# How does the minimum power for holding a processor array at 77 K respond to changed conditions?

I am modelling an array that dissipates $Q$ = 200 W at $T_j$ = 77 K, with a refrigerator rejecting heat to a water loop at $T_a$ = 300 K. I assume thermal resistances $R_1$ = 0.04 K/W between array and cold end, and $R_2$ = 0.01 K/W between hot end and water.

What do warmer water, a colder array, more load or more resistance do to the minimum power $W$? I expect $R_2$ to matter more than $R_1$, since it carries more heat. Should the hot side get the larger share of a fixed total conductance?

## Answer

The two resistances matter equally, and an equal split is best.

Take a steady state, constant resistances and no other heat paths. The rejected heat is $Q_h=Q+W$, and the refrigerator's ends sit at

$$T_c=T_j-QR_1,\qquad T_h=T_a+Q_hR_2 .$$

**Reasoning first**

A reversible machine needs $W=Q(T_h/T_c-1)$.

- Warmer water raises $T_h$ and a colder array lowers $T_c$. Both increase $W$, but to first order a kelvin at the cold end costs $T_h/T_c$ times more.
- Extra resistance on either side increases $W$. The hot side carries $T_h/T_c$ times more heat, but each kelvin there is cheaper by that same factor, so the effects are equal.
- Extra load also widens both temperature drops, so $W$ grows faster than $Q$.

**The formula**

Let $s=Q_h/T_h$ be the entropy leaving the hot end per unit time. Substituting for $T_h$ gives

$$Q_h=\frac{sT_a}{1-sR_2},$$

which increases with $s$. The second law requires $s\ge Q/T_c$, so the reversible machine needs the least power. Setting $s=Q/(T_j-QR_1)$ gives

$$W=Q\left(\frac{T_a}{D}-1\right),\qquad D=T_j-QR,\qquad R=R_1+R_2,$$

valid for $0<D<T_a$. The resistances enter through their sum. Your model needs 696 W, against 579 W with no resistance, and $T_h/T_c=T_a/D$ = 4.48.

The slopes confirm the predicted signs:

$$\frac{\partial W}{\partial T_a}=\frac{Q}{D},\qquad \frac{\partial W}{\partial T_j}=-\frac{QT_a}{D^2},$$

$$\frac{\partial W}{\partial R}=\frac{Q^2T_a}{D^2},\qquad \frac{\partial W}{\partial Q}=\frac{T_aT_j}{D^2}-1>\frac{W}{Q}.$$

Now fix $G=1/R_1+1/R_2$, here 125 W/K, and give the cold side a fraction $x$. Then $R=1/[Gx(1-x)]$, which is least at $x=1/2$. Since $W$ increases with $R$, the optimum is $R_1=R_2=2/G$ = 0.016 K/W.

**Sizes, one change at a time**

| Change | $\Delta W$ from slope (W) | $\Delta W$ from formula (W) |
|---|---|---|
| Water 5 K warmer | +14.9 | +14.9 |
| Array 5 K colder | +66.8 | +72.2 |
| $R_1$ up by 0.01 K/W | +26.7 | +27.6 |
| $R_2$ up by 0.01 K/W | +26.7 | +27.6 |
| Load up by 20 W | +82.9 | +84.5 |
| Equal split of $G$ | -48.1 | -45.7 |

The first row agrees because $W$ is linear in $T_a$. Its second derivatives in $T_j$, $R$ and $Q$ are positive multiples of $1/D^3$, so the slopes understate the other increases and overstate the saving.

The plot below shows $W$ against the cold-side fraction $x$ at fixed $G$ = 125 W/K, for your conditions and, one change at a time, for water 5 K warmer, an array 5 K colder and 20 W more load. Each change raises the curve, but every curve stays symmetric about its shallow minimum at $x=1/2$. Under your conditions, your split at $x$ = 0.20 needs 696 W, against 650 W for the equal split.

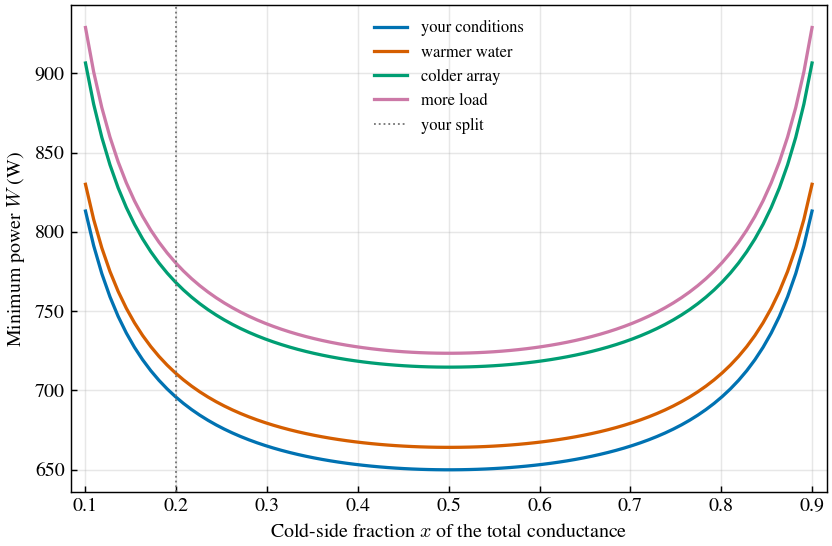

In this model, 10% more load costs 12.1% more power, while moving conductance from the hot side to the cold side until they match saves 6.6%.